Charge transfer from antimony into a MoS₂ monolayer

PROBLEM

An Sb film lies on a monolayer of MoS₂. The film can grow in two orientations, A and B, which differ in their effective work function W_m. This is the energy from the Sb Fermi level up to the vacuum level in the contact gap before any charge moves, with the fixed dipole of the Sb face included.

Premises: the temperature is zero. The layer is neutral before contact, and no gate or outside field acts on it. Sb screens ideally, so its Fermi level stays fixed relative to its face. The transferred electrons form a thin sheet at distance d from the countercharge in Sb. They enter a parabolic, spin-degenerate conduction band that shifts rigidly, and no further dipole forms.

Model parameters, all assumed:
• electron affinity of the layer: χ = 4.30 eV
• effective work functions: W_A = 4.00 eV and W_B = 4.15 eV
• effective mass: m = 0.5 m_e, in each of g = 2 equal valleys
• charge separation: d = 0.5 nm
• relative permittivity between the charges: ε_r = 2

Constants: e = 1.602 × 10⁻¹⁹ C, m_e = 9.109 × 10⁻³¹ kg, ħ = 1.055 × 10⁻³⁴ J s, ε₀ = 8.854 × 10⁻¹² F/m. Here e is positive, and ε = ε_r ε₀.

Find:
(a) the electron density n in the layer for each orientation;
(b) how the offset χ − W_A divides between band filling and the gap;
(c) the effective work function that gives n = 5 × 10¹² cm⁻².

SOLUTION

Step 1. Count the states.

In two dimensions, each valley has one orbital state per area (2π)² of k-space, per unit area of layer. Each orbital state holds two spins. Up to energy E above the band edge, the filled circle has k² = 2mE/ħ².

Pause: how does the number of states grow with E?

It grows linearly: N(E) = 2g πk²/(2π)² = g m E/(πħ²). The density of states is therefore constant:

D₂ = dN/dE = g m/(πħ²) = 2.607 × 10³⁷ J⁻¹ m⁻² = 4.177 × 10¹⁴ eV⁻¹ cm⁻²

Step 2. Place the band edge before transfer.

Set the Sb Fermi level to zero. The vacuum level lies at W_m, and the band edge lies χ below it, at W_m − χ.

Pause: which way do electrons move when χ > W_m?

The band edge lies below the Fermi level, so electrons flow from Sb into the layer.

Step 3. Let the transferred charge act back.

The layer now carries charge −en per area and the Sb face carries +en. By Gauss's law the field between them has magnitude en/ε and points from Sb to the layer.

Pause: does this field raise or lower the band edge?

An electron must work against the attraction of the positive Sb face to reach the layer, so the edge rises by e²nd/ε:

E_c = W_m − χ + e²nd/ε

Step 4. Fill the band.

At zero temperature the states from E_c up to zero are full, so n = −D₂E_c. Inserting E_c gives the balance

χ − W_m = n/D₂ + e²nd/ε

and hence

n = D₂(χ − W_m)/(1 + β), with β = e²D₂d/ε.

Step 5. Insert the numbers for (a).

e²d/ε = 7.248 × 10⁻³⁷ J m² = 4.524 × 10⁻¹⁴ eV cm²

β = (4.177 × 10¹⁴ eV⁻¹ cm⁻²) × (4.524 × 10⁻¹⁴ eV cm²) = 18.90

Orientation A: n_A = (4.177 × 10¹⁴ eV⁻¹ cm⁻²)(0.30 eV)/19.90 = 6.30 × 10¹² cm⁻²

Orientation B: n_B = (4.177 × 10¹⁴ eV⁻¹ cm⁻²)(0.15 eV)/19.90 = 3.15 × 10¹² cm⁻²

Step 6. Divide the offset for (b).

Pause: which takes the larger share, the band or the gap?

Band filling: n_A/D₂ = 15.1 meV
Gap: e²n_A d/ε = 285 meV

The gap takes the larger share, because the ratio of gap to filling energy is β. Doubling D₂ alone would thus multiply n by 2(1 + β)/(1 + 2β) = 1.026, not by 2.

Step 6 is drawn here for any density: the band filling n/D₂, the gap energy e²nd/ε and their sum against n, with m = 0.5 m_e, g = 2, d = 0.5 nm and ε_r = 2 held fixed. The sum meets the horizontal lines χ − W_A and χ − W_B at the densities n_A and n_B. The gap energy runs just below the sum, while the band filling stays small.

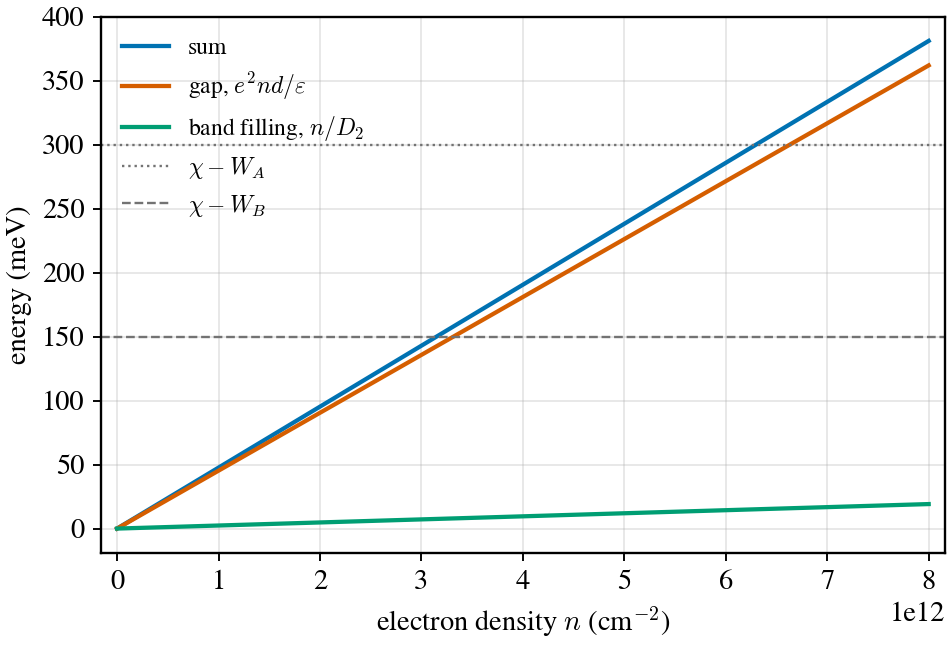

Step 7. Work backwards for (c).

Pause: solve the balance of Step 4 for W_m before reading on.

W_m = χ − n(1/D₂ + e²d/ε) = 4.30 eV − 0.238 eV = 4.062 eV

This value lies between those of the two orientations.

Step 8. Check by energy.

Per area, transfer to the empty band edge releases (χ − W_m)n. Filling the band costs n²/(2D₂), and the field stores ½ε(en/ε)²d = e²n²d/(2ε). The total is

u(n) = −(χ − W_m)n + n²/(2D₂) + e²n²d/(2ε)

Pause: what does du/dn = 0 give?

It gives the balance of Step 4. Since d²u/dn² = 1/D₂ + e²d/ε is positive, the density found is the energy minimum.